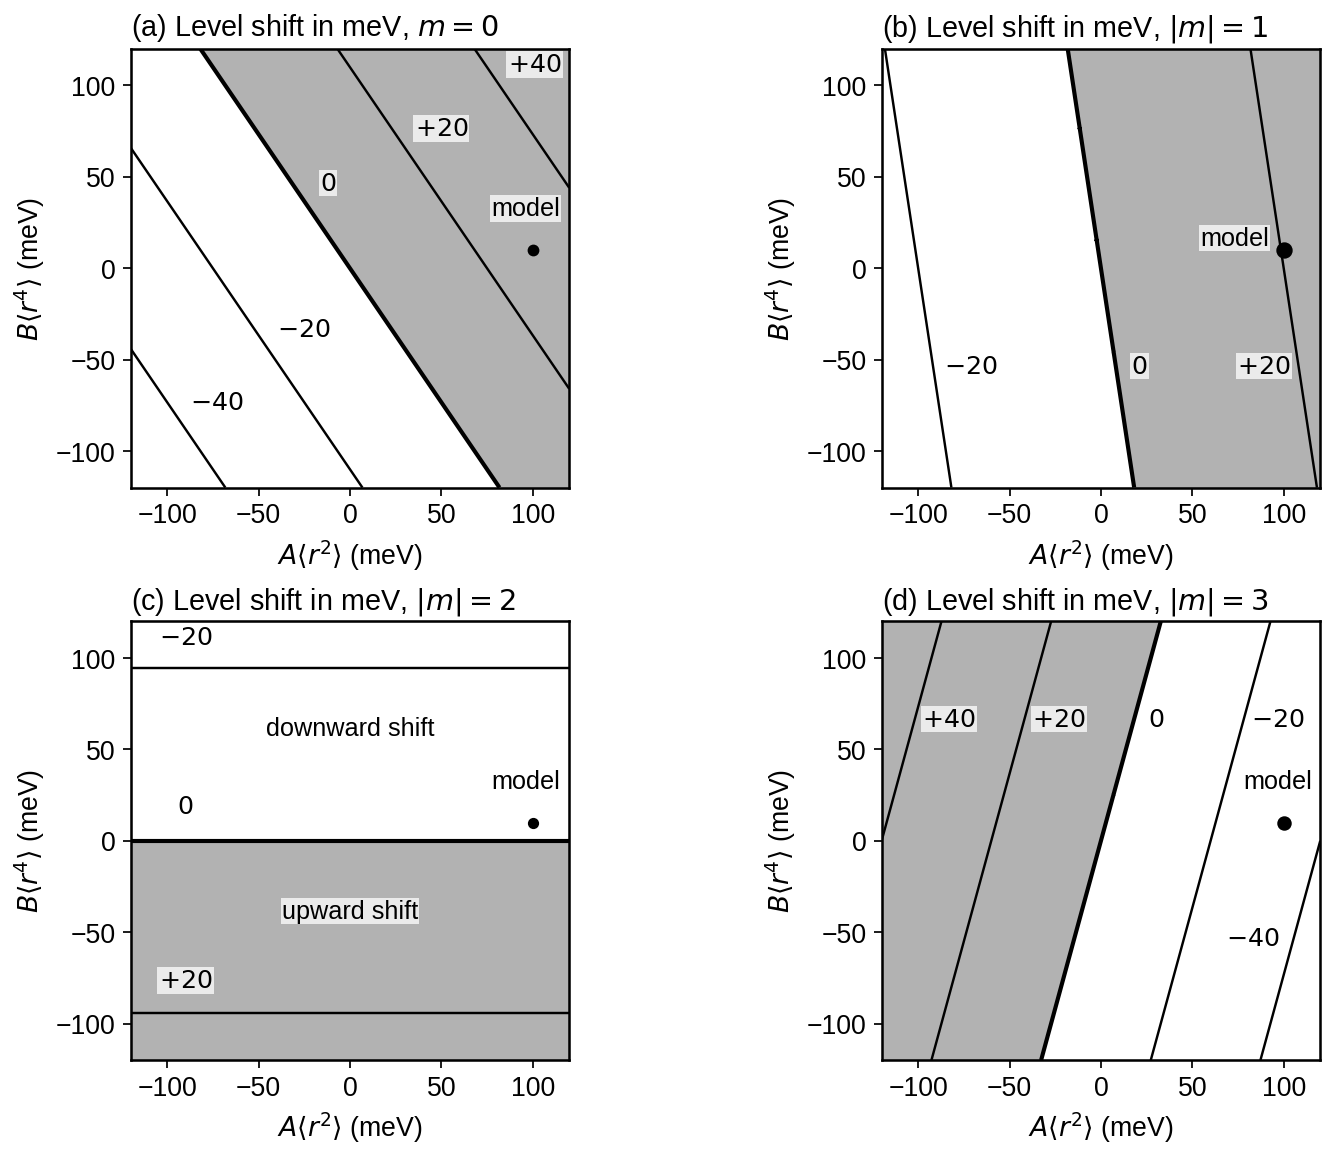

**Exercise**

A spinless electron occupies an isolated atomic level in a weak axial potential $A r^2P_2(\cos\theta)+B r^4P_4(\cos\theta)$, with $\theta$ measured from the axis. The maps show calculated first-order shifts. Spectroscopy measures such shifts, while scattering can probe the angular density.

Using only the contours in panel (c), predict $\langle\cos^2\theta\rangle$ and $\langle\cos^4\theta\rangle$ for $m=2$. How does the spread of $\cos^2\theta$ compare with that of a uniform angular density?

**Solution**

The shift is

$$\Delta E=A\langle r^2\rangle\langle P_2\rangle+B\langle r^4\rangle\langle P_4\rangle,$$

so the map's two slopes are angular averages of the density.

Horizontal contours mean $\langle P_2\rangle=0$. Since $P_2=(3\cos^2\theta-1)/2$, $\langle\cos^2\theta\rangle=1/3$, the same as for a uniform density.

Vertically, the shift reaches $+20$ meV near $B\langle r^4\rangle=-95$ meV, giving $\langle P_4\rangle\approx-0.21$. From $P_4=(35\cos^4\theta-30\cos^2\theta+3)/8$,

$$\langle\cos^4\theta\rangle\approx\frac{8(-0.21)+10-3}{35}\approx0.15.$$

A uniform density gives $1/5$. The variance of $\cos^2\theta$ is therefore about $0.15-0.11=0.04$, against $0.20-0.11=0.09$: roughly half. The electron gathers around the two cones $\cos^2\theta=1/3$, about $55^\circ$ from either end of the axis. Its quadrupole vanishes, yet its density is far from spherical.